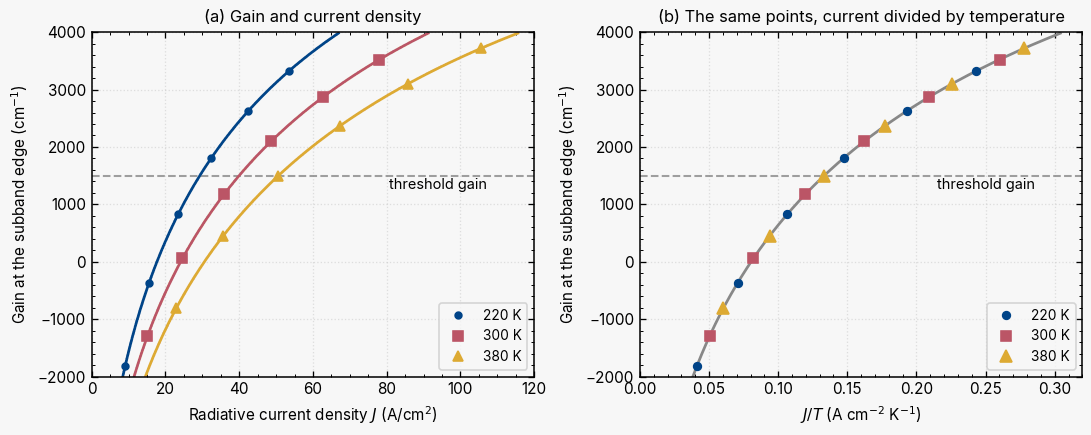

**Task.** Cover both legends. The curves in (a) are calculated for one 7 nm AlGaInAs quantum well at three temperatures, with equal electron and hole densities. The red curve belongs to 300 K. Name the temperatures of the blue and yellow curves.

**Line of reasoning.** Compare the curves at equal gain, along the dashed line. Blue crosses it near 29 A/cm², yellow near 51 A/cm². Read the red crossing yourself.

Gain at the subband edge depends on $f_c+f_h-1$, where $f_c$ and $f_h$ are the electron and hole occupations there. With equal densities, equal gain means that both occupations are the same on all three curves.

What differs is how far the carriers spread above the edge. In a well with one parabolic subband for each carrier, the density of states is constant in energy, so a spread proportional to $kT$ fills a number of states proportional to $T$. The number of electron–hole pairs sharing a wavevector grows by the same factor. Each pair emits at a fixed rate, so the radiative current density obeys

$$J\propto T \quad\text{at fixed gain.}$$

Divide the blue and yellow currents by your red one and multiply by 300 K.

**Answer.** Blue is about 220 K, yellow about 380 K. An ammeter reading at known optical gain has become a thermometer.

**Check.** The carrier density $n$ also grows as $T$ at fixed gain. The familiar rate $Bn^2$ with a constant coefficient $B$ would therefore give $J\propto T^2$, and the same crossings would yield about 255 K and 340 K. Uncover the legends to decide. With the edge occupations unchanged, each carrier finds a partner equally often, so $J\propto n$ and $B\propto 1/T$.

Panel (b) extends the test from one gain to the whole range drawn: a single curve carries all three sets of points. The thermometer needs purely radiative current and a negligible linewidth, as assumed here. Auger recombination adds a current rising at least as fast as $n^3\propto T^3$, and a fixed broadening adds another energy scale; either spoils the proportionality.